# Limits and scaling of multiple vibrational excitation

Dear colleague,

A model bond that climbs a vibrational ladder gives a voltage slope for breakdown times, which you can compare with yours. Below I derive the power law, its leading corrections and the voltages that bound it, with numbers for a model Si–H stretching mode of quantum $\hbar\omega$ = 0.25 eV.

## Premises

The bond has harmonic levels $0,\dots,N$ and starts in level 0. The rate from $k$ to $k+1$ is $(k+1)U$, and the rate from $k$ to $k-1$ is $kD$. One more excitation from level $N$ breaks the bond irreversibly. With a breaking energy $E_B$ above level 0, $N$ is fixed by $N\hbar\omega<E_B\le(N+1)\hbar\omega$.

Electrons and the thermal bath both pump the mode:

$$U=U_e+bD,\qquad U_e=U_s\left(\frac{V}{V_s}\right)^m,\qquad b=e^{-\hbar\omega/k_BT}.$$

The factor $b$ is detailed balance for the bath. I first hold $D$ constant, and later let electrons contribute to it. Breakdown occurs when a fixed fraction $f$ of the bonds, equivalent to a fixed critical defect density, has broken.

## Dimensional analysis

The rates $U_s$ and $D$ set one voltage scale, at which $U_e=D$:

$$V_D=V_s\left(\frac{D}{U_s}\right)^{1/m},\qquad y\equiv\frac{U_e}{D}=\left(\frac{V}{V_D}\right)^m.$$

Hence $D\,t_{BD}$ is a function of $V/V_D$, $\hbar\omega/k_BT$, $N$, $m$ and $f$. The first two enter through $x\equiv U/D=y+b$.

## The mean breaking time

Let $\delta_k$ be the mean time to reach level $k+1$ for the first time from level $k$. Conditioning on the first jump gives

$$(k+1)U\delta_k=1+kD\,\delta_{k-1}.$$

With $q_k=(k+1)U\delta_k$ this reads $q_k=1+q_{k-1}/x$ and $q_0=1$, so $q_k=\sum_{j=0}^k x^{-j}$. Summing the $\delta_k$ gives the mean breaking time

$$\tau=\frac{S(x)}{U},\qquad S(x)=\sum_{k=0}^{N}\frac{1}{k+1}\sum_{j=0}^{k}x^{-j}=\sum_{j=0}^{N}(H_{N+1}-H_j)\,x^{-j},$$

where $H_j=\sum_{i=1}^j 1/i$ and $H_0=0$.

To pass from $\tau$ to $t_{BD}$, I use the Karlin–McGregor theorem for a birth–death chain started at its reflecting end. The breaking time is distributed as a sum of independent exponential times, whose rates are the eigenvalues of the ladder's rate matrix. For $x\to0$ these tend to $0,D,2D,\dots,ND$. One slow time then carries the mean $\tau$, and the others add a mean delay $H_N/D$. For $x\ll1$ and $t_{BD}\gg H_N/D$,

$$t_{BD}=\tau\ln\frac{1}{1-f}.$$

## Weak pumping: the power law

For $x\ll1$ the term $x^{-N}$ dominates $S$. For $N\ge1$, the next term collects contributions from $k=N$ and $k=N-1$:

$$\frac1\tau=(N+1)\,U\left(\frac UD\right)^N\left[1-\frac{2N+1}{N}\,x+O(x^2)\right].$$

If also $b\ll y$, then $U\propto V^m$ and

$$t_{BD}\propto V^{-n},\qquad n=m(N+1).$$

The $N+1$ powers of $U$ have two sources: $N$ set the population of the top level, and one is the final excitation.

## The local exponent

A slope measured at one voltage is $\nu=-d\ln\tau/d\ln V$. Differentiating $S/U$ gives

$$\nu=m\,\frac{y}{y+b}\,(1+\bar j),$$

where $\bar j$ is the mean of $j$ with weights $(H_{N+1}-H_j)x^{-j}$. Since $d\bar j/d\ln x$ is minus the variance of $j$, $\bar j$ falls steadily from $N$ at small $x$ to 0 at large $x$. The voltage regimes follow, for $b\ll1$ and $N\ge1$:

| Regime | Local exponent $\nu$ with leading correction |
|---|---|
| $y\ll b$ | $m(N+1)\,y/b$ |
| $b\ll y\ll1$ | $m(N+1)\,[1-b/y-\kappa y]$ |
| $y\gg1$ | $m\,[1+(1-1/H_{N+1}-b)/y]$ |

Here

$$\kappa=\frac{2N+1}{N(N+1)}.$$

**Low voltage.** The breakdown time levels off at

$$t_0=\frac{e^{(N+1)\hbar\omega/k_BT}}{(N+1)D}\ln\frac1{1-f},\qquad t_{BD}\simeq t_0\left[1-(N+1)\frac yb\right].$$

**High voltage.** Here $S\to H_{N+1}+(H_{N+1}-1)/x$, so $\tau\to H_{N+1}/U$. The breaking time is no longer a single exponential. As $D/U\to0$, however, $U\,t_{BD}$ depends on $f$ and $N$ alone, so a fixed fraction also gives the slope $m$.

**Middle window.** The two losses $b/y$ and $\kappa y$ pull in opposite directions. Their sum is smallest at $y_*=\sqrt{b/\kappa}$, where

$$\nu_{\max}\simeq m(N+1)\left[1-2\sqrt{\kappa b}\right].$$

At nonzero temperature the measured slope therefore peaks below $m(N+1)$.

## Where the crossovers lie

The thermal crossover is $U_e=bD$. The upper crossover is where the asymptotes $(N+1)Ux^N$ and $U/H_{N+1}$ meet:

$$V_{th}=V_D\,e^{-\hbar\omega/(mk_BT)},\qquad V_c=V_D\,(x_c-b)^{1/m},\qquad x_c=\left[(N+1)H_{N+1}\right]^{-1/N}.$$

The steepest slope lies at $V_*=V_D(b/\kappa)^{1/(2m)}$.

## The remaining parameters

**Ladder length $N$.** For $N=0$, $\tau=1/U$: relaxation drops out, and $\nu=m$ when $b\ll y$. For large $N$ at fixed $x<1$, the terms near $k=N$ form geometric series, and

$$\tau\simeq\frac{x^{-N}}{(N+1)U(1-x)^2}\left[1+\frac{x}{(1-x)(N+1)}\right].$$

The exponent grows linearly with $N$, while the factor multiplying the weak-pumping time tends to $(1-x)^{-2}$.

**Quantum $\hbar\omega$ at fixed $E_B$.** A quantum of at least $E_B$ gives $N=0$. For smaller quanta, $N+1$ lies between $E_B/\hbar\omega$ and $E_B/\hbar\omega+1$. In the power-law window $n$ then approaches $mE_B/\hbar\omega$ from above, with an error below $m$.

**Pump exponent $m$.** The window has width $V_c/V_{th}=[(x_c-b)/b]^{1/m}$. For large $m$ this tends to $1+m^{-1}\ln[(x_c-b)/b]$: the slope is steep, but its voltage range is narrow. For small $m$ the window is wide and the slope is weak. When $n|\ln(V/V_s)|\ll1$, the power law reduces to $t_{BD}(V)/t_{BD}(V_s)\simeq1-n\ln(V/V_s)$.

**Temperature.** Cooling sends $b$ and $V_{th}$ to zero and opens the window downwards. In the opposite limit, $k_BT\gg N\hbar\omega/4$ and $k_BT\gg\hbar\omega$, $x$ is close to 1 even without bias. Expanding $S$ about $x=1$ gives, at $V=0$,

$$\tau\simeq\frac{N+1}{U}\left[1+\frac N4\,\frac{\hbar\omega}{k_BT}\right].$$

For $y\ll1$ and $Ny\ll1$ the exponent is then $\nu\simeq m\,y\,(1+N/4)$, and the power-law window has closed.

**Relaxation rate $D$.** In the weak-pumping limit at fixed $U$, $t_{BD}\propto D^N$. For $D\ll U$ that dependence disappears at leading order.

## When electrons also remove quanta

Suppose electrons drive downward steps with the same coefficient $U_e$. Then $D=D_b+U_e$, the bath part of $U$ is $bD_b$, and I redefine $y=U_e/D_b$. For $b\to0$, $x=y/(1+y)$ stays below 1, and

$$\nu=m\left[1+\frac{\bar j}{1+y}\right].$$

For $y\ll1$, the growth of $D$ costs a further relative loss $yN/(N+1)$. Added to $\kappa y$, it gives a compact result:

$$\nu\simeq m(N+1)\left[1-\frac{N+1}{N}\,y\right].$$

For $y\gg N/4$ and $y\gg1$,

$$\tau\simeq\frac{N+1}{U_e}\left[1+\frac{N}{4y}\right],\qquad \nu\simeq m\left[1+\frac{N}{4y}\right].$$

The asymptotes now meet at $y_c=(N+1)^{-2/N}$. With a small thermal $b$ restored, the peak slope is $m(N+1)\left[1-2\sqrt{b(N+1)/N}\right]$ to leading order.

## Numbers for the stretching mode

Take a temperature of 400 K, a stress voltage $V_s$ = 3 V and a use voltage of 2 V. The model's assumed parameters are:

- breaking energy $E_B$ = 2.4 eV
- pump exponent $m$ = 4
- relaxation rate $D$ = 10¹¹ s⁻¹
- electron pump rate at stress $U_s$ = 2 × 10⁹ s⁻¹
- critical broken fraction $f$ = 0.01

These give $N$ = 9 and an ideal exponent $n$ = 40. The thermal factor is $b$ = 7.08 × 10⁻⁴, against $y$ = 0.0200 at stress.

With constant $D$, the voltage scales are:

| Quantity | Voltage (V) |
|---|---|
| Thermal crossover $V_{th}$ | 1.30 |
| Steepest slope $V_*$ | 3.91 |
| Upper crossover $V_c$ | 7.26 |
| Scale $V_D$ | 7.98 |

The full sum gives a local exponent of 38.5 at stress and 33.9 at use. Its maximum over voltage is 39.0, and the leading formula gives 39.0. If electrons also remove quanta, the full maximum drops to 37.8, and the asymptotes meet at 7.02 V.

For constant $D$ the breakdown time at stress is 724 s. The delay $H_N/D$ is 2.83 × 10⁻¹¹ s, so the single-exponential condition holds there. Carrying the stress result to the use voltage with the ideal exponent predicts 8.01 × 10⁹ s. The full ladder gives 2.11 × 10⁹ s, so the ideal power law overestimates the model's lifetime by a factor of 3.80.

Most of that factor is thermal pumping. Writing $y_u$ and $y_s$ for the values of $y$ at use and stress, its weak-pumping form is

$$\left[\frac{1+b/y_u}{1+b/y_s}\right]^{N+1},$$

which equals 3.67. The power $N+1$ that makes the voltage acceleration steep also amplifies a small thermal share of the pump rate.

For your data this gives a direct test within the model: plot the local slope against voltage. A fall towards low voltage locates the thermal crossover, and a fall towards high voltage locates the end of weak pumping.

The slope peaks just below the ideal exponent $n$ = 40 and falls on both sides; when electrons also remove quanta, the fall towards high voltage starts earlier but is more gradual. Plotted is the local exponent $\nu$ from the full sum against voltage, for $\hbar\omega$ = 0.25 eV, 400 K and the assumed parameters of the stretching mode, with the bath part $D_b$ set to the same 10¹¹ s⁻¹ in the second case. The vertical lines mark the crossovers $V_{th}$ and $V_c$ for constant $D$.

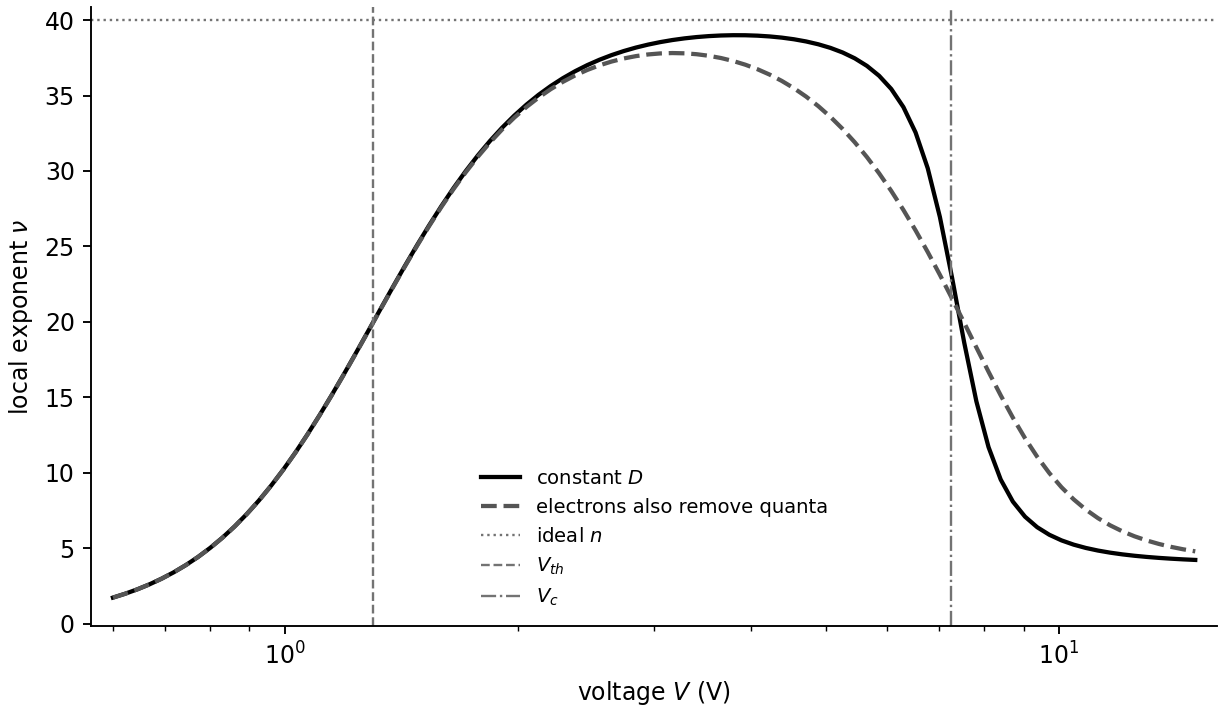

